# Choosing a temperature for zero induced spin in Sm³⁺

Suppose you want an NMR spectrum of a nucleus near Sm³⁺ with as little contact shift as possible. That shift is proportional to the ion's induced spin $\langle S_z\rangle$, so the setting to find is the temperature $T$ at which this spin vanishes. The curves are calculated for a free ion with a single term, $^6H$, and all its thermally populated levels. Positive $\langle S_z\rangle$ means a spin moment against the field.

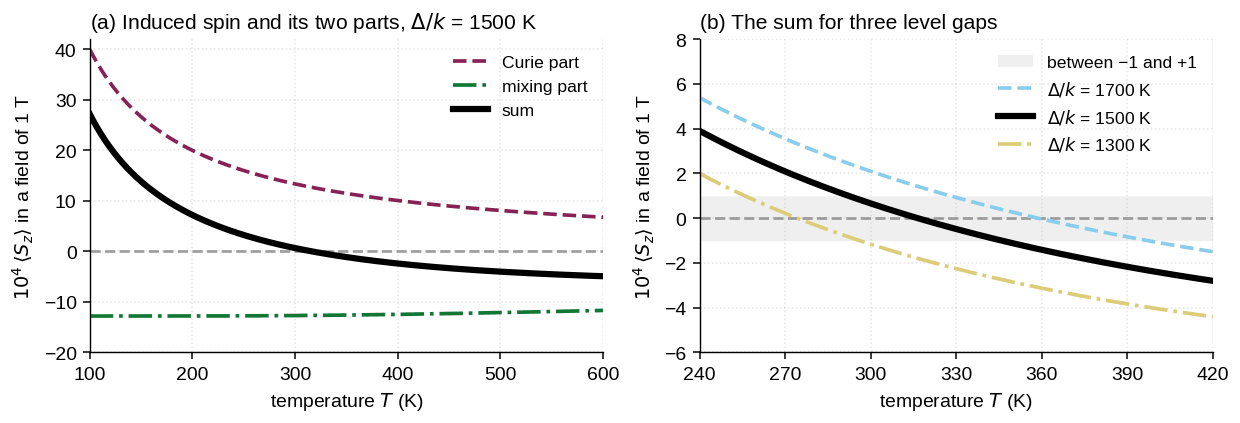

**Step 1: the field orients the ion.** In the ground level, $J=5/2$, spin and orbital moments oppose each other, and the orbital one is larger. The field aligns the total moment, which forces the spin moment backwards. Thermal agitation weakens this alignment as $1/T$, giving the dashed curve in panel (a).

**Step 2: the field distorts the ion.** It also mixes in the level $J=7/2$, at an energy $\Delta$ above the ground level. The field couples to $L_z+2S_z=J_z+S_z$, where $L_z$ is the orbital and $J_z$ the total angular momentum along the field. $J_z$ cannot connect levels of different $J$, so the mixing comes from the remaining $S_z$ term and turns the spin moment towards the field. This response scales as $1/\Delta$ and hardly depends on temperature while the excited levels are nearly empty, hence the flat green curve.

**Step 3: add them.** For the ground level alone, with $\mu_B$ the Bohr magneton, $B$ the field and $k$ Boltzmann's constant,

$$\langle S_z\rangle=\mu_BB\left(\frac{25}{42\,kT}-\frac{20}{7\,\Delta}\right).$$

The black curve is therefore essentially the Curie curve pushed down by a constant. It crosses zero where the dashed curve is as high as the green one is deep, near $kT=5\Delta/24$. Thermal population moves the crossing up by only about 1%.

**Step 4: find the tolerance.** Near zero, the slope comes almost entirely from the Curie part and falls as $1/T^2$. Since the crossing temperature is proportional to $\Delta$, the temperature window inside the grey band widens as $\Delta^2$. The yellow curve stays in the band for about 40 K, so the light blue one should stay for about $40\times(17/13)^2\approx68$ K. Panel (b) lets you check this.

**Step 5: choose the setting.** Let the grey band be your tolerance, and suppose $\Delta/k$ is known only to lie between 1500 and 1700 K. In panel (b), mark where the light blue curve enters the band from above and where the black curve leaves it below. Between these marks, just under 20 K apart, every gap in your range meets the tolerance; set the temperature midway. If the gap could be as low as 1300 K, no single temperature works: the yellow curve has left the band before the light blue one enters. Then the gap has to be measured first.

Departures from the single-term model shift the crossing by about 5%, and a crystal field can shift it further. In a real compound, use the chosen temperature as the centre of a scan.